## Margin comments on $D/\mu = kT_0/e$

The statement under comment reads: zero current in equilibrium gives $D/\mu = n/(e\,dn/dE_F)$, and when electrons in an exponential tail with $T_0>T$ dominate the density, this ratio becomes $kT_0/e$ instead of $kT/e$. 

**Conventions.** The charge of an electron is $-e$ with $e>0$. All quantities vary along $x$ alone, and the temperature $T$ is uniform. The field is $F=-d\varphi/dx$. The mobility edge $E_c(x)$ follows the potential energy $-e\varphi$, so $dE_c/dx=eF$. The Fermi level counted from the edge is $\zeta=E_F-E_c$, negative when $E_F$ lies below the edge. The density of states, counted from the edge, is the same at every $x$, so the total electron density is a function $n(\zeta)$ at fixed $T$. The conventional current density is

$$J=e\,n\,\mu F+e\,D\,\frac{dn}{dx}. \tag{1}$$

Here $\mu$ and $D$ refer to all electrons, trapped or free, and are functions of the local $n$ and of $T$.

### Comment 1. On "zero current in equilibrium gives"

**Problem.** In equilibrium $E_F$ does not vary in space. What, then, does $dn/dE_F$ mean, and how does zero current fix $D/\mu$? Does the ratio survive when a current flows?

**Solution.** The density responds to the distance between Fermi level and edge. The derivative is therefore $dn/d\zeta$: the Fermi level is shifted while the edge is held. In equilibrium $E_F$ is constant and the edge moves, so

$$\frac{d\zeta}{dx}=-\frac{dE_c}{dx}=-eF,\qquad \frac{dn}{dx}=-eF\,\frac{dn}{d\zeta}.$$

Put this into (1) and set $J=0$:

$$e\,n\,\mu F-e^2D F\,\frac{dn}{d\zeta}=0 .$$

For $F\neq0$ the field cancels, and

$$\frac{D}{\mu}=\frac{n}{e\,dn/d\zeta}. \tag{2}$$

The field has dropped out, and both coefficients depend on $n$ and $T$ alone. Equation (2) is thus a property of the material at that $n$ and $T$, and it may be used when $J\neq0$.

Suppose now that a current flows and that the electrons at each $x$ are still filled up to a local Fermi level $E_F(x)$. Then $d\zeta/dx=dE_F/dx-eF$, and (2) turns (1) into

$$J=e\,n\,\mu F+n\,\mu\left(\frac{dE_F}{dx}-eF\right)=n\,\mu\,\frac{dE_F}{dx}.$$

Drift and diffusion combine into one driving force, the slope of the Fermi level.

For $n\propto e^{\zeta/kT}$, equation (2) gives $D/\mu=kT/e$. A different ratio requires a different dependence of $n$ on $\zeta$.

### Comment 2. On "electrons in an exponential tail"

**Problem.** The tail holds $N_t$ states per volume, spin included, distributed as

$$g(E)=\frac{N_t}{kT_0}\,e^{E/kT_0},\qquad E\le 0,$$

with $E$ counted from the edge. The states are filled independently with Fermi–Dirac occupation. Find the electron density $n_t$ for $T<T_0$ and a Fermi level far below the edge, and the ratio that follows from it.

**Solution.** Let $\alpha=T/T_0$, $u=E/kT$ and $y=\zeta/kT$. Then

$$n_t=N_t\,\alpha\int_{-\infty}^{0}\frac{e^{\alpha u}}{1+e^{u-y}}\,du .$$

Extend the integral to $+\infty$ and subtract the added part

$$R(y)=\int_0^\infty \frac{e^{\alpha u}}{1+e^{u-y}}\,du .$$

In the extended integral take the occupation $s=1/(1+e^{u-y})$ as the variable. With $e^{u-y}=(1-s)/s$ and $du=-ds/[s(1-s)]$ it becomes

$$e^{\alpha y}\int_0^1 s^{-\alpha}(1-s)^{\alpha-1}ds=e^{\alpha y}\,\Gamma(1-\alpha)\Gamma(\alpha)=\frac{\pi\,e^{\alpha y}}{\sin\pi\alpha},\qquad 0<\alpha<1 .$$

Hence

$$n_t=N_t\left[\frac{\pi\alpha}{\sin\pi\alpha}\,e^{\alpha y}-\alpha R(y)\right]. \tag{3}$$

The occupation is smaller than $e^{y-u}$, so $0<R<e^{y}/(1-\alpha)$. Its derivative obeys $0<dR/dy<R$, because differentiation replaces $s$ by $s(1-s)$. Relative to the first term of (3), both $R$ and $dR/dy$ vanish as $e^{(1-\alpha)y}$ when $y\to-\infty$. In this limit

$$n_t\to N_t\,\frac{\pi\alpha}{\sin\pi\alpha}\,e^{\zeta/kT_0},\qquad \frac{n_t}{e\,dn_t/d\zeta}\to\frac{kT_0}{e}. \tag{4}$$

The exponent is $\alpha y=\zeta/kT_0$. Temperature survives in the prefactor, which does not depend on $\zeta$ and cancels from the ratio.

The limit $T\to0$ at fixed $\zeta<0$ gives a check. The prefactor tends to 1, and (4) becomes $N_te^{\zeta/kT_0}$, which is the number of tail states below the Fermi level.

### Comment 3. On "with $T_0>T$"

**Problem.** The tail is still exponential when $T\ge T_0$. Show that the ratio then returns to $kT/e$.

**Solution.** For $\alpha>1$ the extended integral of Comment 2 diverges, so the integral is kept with its limit at the edge. Take out a factor $e^y$:

$$\frac{n_t}{N_t\alpha\,e^{y}}=\int_{-\infty}^0\frac{e^{(\alpha-1)u}}{1+e^{y-u}}\,du,\qquad
\frac{dn_t/dy}{N_t\alpha\,e^{y}}=\int_{-\infty}^0\frac{e^{(\alpha-1)u}}{(1+e^{y-u})^2}\,du .$$

As $y\to-\infty$, both integrands rise towards $e^{(\alpha-1)u}$, and both integrals tend to $1/(\alpha-1)$. So $n_t$ and $dn_t/dy$ become equal, and (2) gives $kT/e$.

At $\alpha=1$ the first integral is $\ln(1+e^{-y})$. With $q=e^{-y}$ this gives

$$\frac{d\ln n_t}{dy}=1-\frac{q}{(1+q)\ln(1+q)}\;\to\;1\qquad(y\to-\infty),$$

and the two candidates $kT/e$ and $kT_0/e$ coincide.

The reason lies in the product of state density and occupation. Above the Fermi level it varies as $e^{E/kT_0-E/kT}$ where the occupation is a Boltzmann factor. For $T<T_0$ it falls towards the edge, and the electrons gather around the Fermi level. For $T>T_0$ it rises towards the edge, and the electrons gather there with Boltzmann occupation.

The ratio $D/\mu$ turns from $kT_0/e$ towards $kT/e$ as the temperature passes $T_0$, and the turn sharpens as the Fermi level is placed deeper below the edge. The curves show (2) for the tail electrons alone, with the full Fermi–Dirac occupation and with $\zeta$ held at $-kT_0$ times 5, 10 and 20.

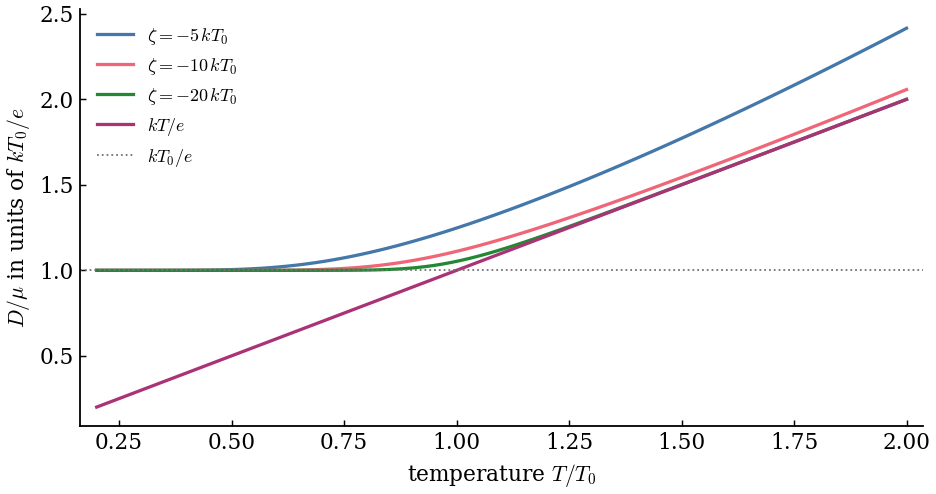

### Comment 4. On "instead of $kT/e$"

**Problem.** Let tail electrons be immobile, and let current be carried by free electrons above the edge, with density $n_f=N_c\,e^{\zeta/kT}$, constant mobility $\mu_0$ and diffusion coefficient $D_0$. Free and trapped electrons share one local Fermi level. The free electrons obey $D_0/\mu_0=kT/e$. How can the same current yield $kT_0/e$?

**Solution.** Written with free electrons, the current is

$$J=e\,n_f\,\mu_0F+e\,D_0\,\frac{dn_f}{dx}.$$

The argument of Comment 1, applied to $n_f$, confirms $D_0/\mu_0=kT/e$. Now write the same current with the total density $n=n_t+n_f$. Since $dn_f/dx=(dn_f/dn)\,dn/dx$, comparison with (1) gives

$$\mu=\mu_0\,\frac{n_f}{n},\qquad D=D_0\,\frac{dn_f}{dn}. \tag{5}$$

Mobility is reduced by the free *share*, diffusion by the free *increment*. Their ratio is

$$\frac{D}{\mu}=\frac{kT}{e}\,\frac{d\ln n_f}{d\ln n},$$

which equals (2), because $d\ln n_f/d\zeta=1/kT$.

When (4) gives the density, $n\propto e^{\zeta/kT_0}$ and therefore $n_f\propto n^{T_0/T}$. It follows that

$$\mu\propto n^{T_0/T-1},\qquad D=\frac{T_0}{T}\,D_0\,\frac{n_f}{n},\qquad \frac{D}{\mu}=\frac{kT_0}{e}.$$

A relative gradient of $n$ produces a relative gradient of $n_f$ that is $T_0/T$ times as steep. This steeper gradient drives the extra diffusion. The free electrons remain at temperature $T$.

**What $D$ does not describe.** Label a fraction $c(x)$ of the electrons at uniform $n$ and $F=0$. Let labelled electrons behave like the others and share all states in the proportion $c$. Their free density is $c\,n_f$, and their particle flux is

$$-D_0\,\frac{d(c\,n_f)}{dx}=-D_0\,\frac{n_f}{n}\,\frac{d(c\,n)}{dx}.$$

The diffusion coefficient of labelled electrons is thus $D^*=D_0n_f/n$, and $D^*/\mu=kT/e$. The ratio $kT_0/e$ belongs to the spreading of a density gradient, and $kT/e$ to the spreading of a label at uniform density.

### Comment 5. On "dominate the density"

**Problem.** Find the first correction to $kT_0/e$ for $T<T_0$ when free electrons and the end of the tail at the edge are both counted. What must be small?

**Solution.** In $R$, replace the occupation by $e^{y-u}$. This gives $R=e^y/(1-\alpha)$, with an error below $e^{2y}/(2-\alpha)$. Dropping terms of order $e^{2y}$, the total density is

$$n=A\,e^{\alpha y}+B\,e^{y},\qquad A=N_t\frac{\pi\alpha}{\sin\pi\alpha},\qquad B=N_c-\frac{\alpha N_t}{1-\alpha}.$$

With $b=(B/A)\,e^{(1-\alpha)y}$, equation (2) yields

$$\frac{D}{\mu}=\frac{kT_0}{e}\,\frac{1+b}{1+b\,T_0/T}. \tag{6}$$

The relative deviation from $kT_0/e$ is

$$-\left(\frac{T_0}{T}-1\right)\frac{b}{1+b\,T_0/T}.$$

The ratio is close to $kT_0/e$ when this quantity is small in magnitude.

The sign of the deviation depends on $B$. The subtracted part $\alpha N_t/(1-\alpha)$ belongs to the electrons that the exponential would hold above the edge if it continued there. If the band holds more than that, $b>0$ and the ratio lies below $kT_0/e$, on the side of $kT/e$. If it holds fewer, $b<0$ and, for small $|b|$, the ratio lies above $kT_0/e$.

### Comment 6. On using the ratio in an amorphous oxide film

**Problem.** Treat an amorphous zinc tin oxide film at 250 K as a model system with the tail and band of Comments 2 and 4. The assumed parameters are $kT_0=$ 40 meV, $N_t=$ 5 × 10¹⁹ cm⁻³, $N_c=$ 5 × 10¹⁸ cm⁻³ and $\mu_0=$ 20 cm²/(V s). At one point of the film the total density is $n=$ 10¹⁷ cm⁻³ and rises along $x$ with $n/(dn/dx)=L=$ 100 nm. Find $D/\mu$, $\mu$ and $D$, and the field that holds this gradient in equilibrium. What current would the ratio $kT/e$ wrongly predict?

**Solution.** *Regime.* The thermal energy is $kT=$ 21.5 meV, so $\alpha=$ 0.539 and $T<T_0$. Solving (4) for the Fermi level,

$$\zeta=kT_0\,\ln\!\left(\frac{n\,\sin\pi\alpha}{\pi\alpha\,N_t}\right),$$

gives $\zeta=$ −0.270 eV.

*Size of the correction.* At this level $b=$ −0.00193. The two-term density is $n(1+b)$, so (4) reproduces the density within one percent. Equation (6) gives $D/\mu=$ 40.07 mV, compared with $kT_0/e=$ 40.00 mV. The deviation is 0.17 percent. It is positive because $B<0$ for these parameters. The value $kT/e=$ 21.54 mV is smaller by the factor $T/T_0$.

*Coefficients.* From (5), with $n_f=N_ce^{\zeta/kT}$ and the limiting ratio $kT_0/e$:

| Quantity | Formula | Value |
|---|---|---|
| free share | $n_f/n$ | 1.81 × 10⁻⁴ |
| mobility | $\mu_0n_f/n$ | 0.00362 cm²/(V s) |
| diffusion coefficient | $\mu\,kT_0/e$ | 1.45 × 10⁻⁴ cm²/s |
| the same for labelled electrons | $\mu\,kT/e$ | 7.80 × 10⁻⁵ cm²/s |

*Equilibrium field.* With $J=0$, equation (1) gives

$$F=-\frac{D}{\mu}\,\frac{1}{n}\frac{dn}{dx}=-\frac{kT_0}{eL},$$

a magnitude of 4000 V/cm. The field points towards lower density and pushes the electrons towards higher density. The drift current density $en\mu F$ has the magnitude 0.232 A/cm², and diffusion cancels it.

*The wrong ratio.* Keep this field and gradient, but replace $D$ by $\mu kT/e$. Since $1/L=-eF/kT_0$,

$$J_{\text{wrong}}=en\mu F+\mu kT\,\frac{n}{L}=en\mu F\left(1-\frac{T}{T_0}\right).$$

A film in equilibrium would appear to carry 46.1 percent of its drift current. With $D/\mu=kT_0/e$ the current vanishes, as equilibrium requires.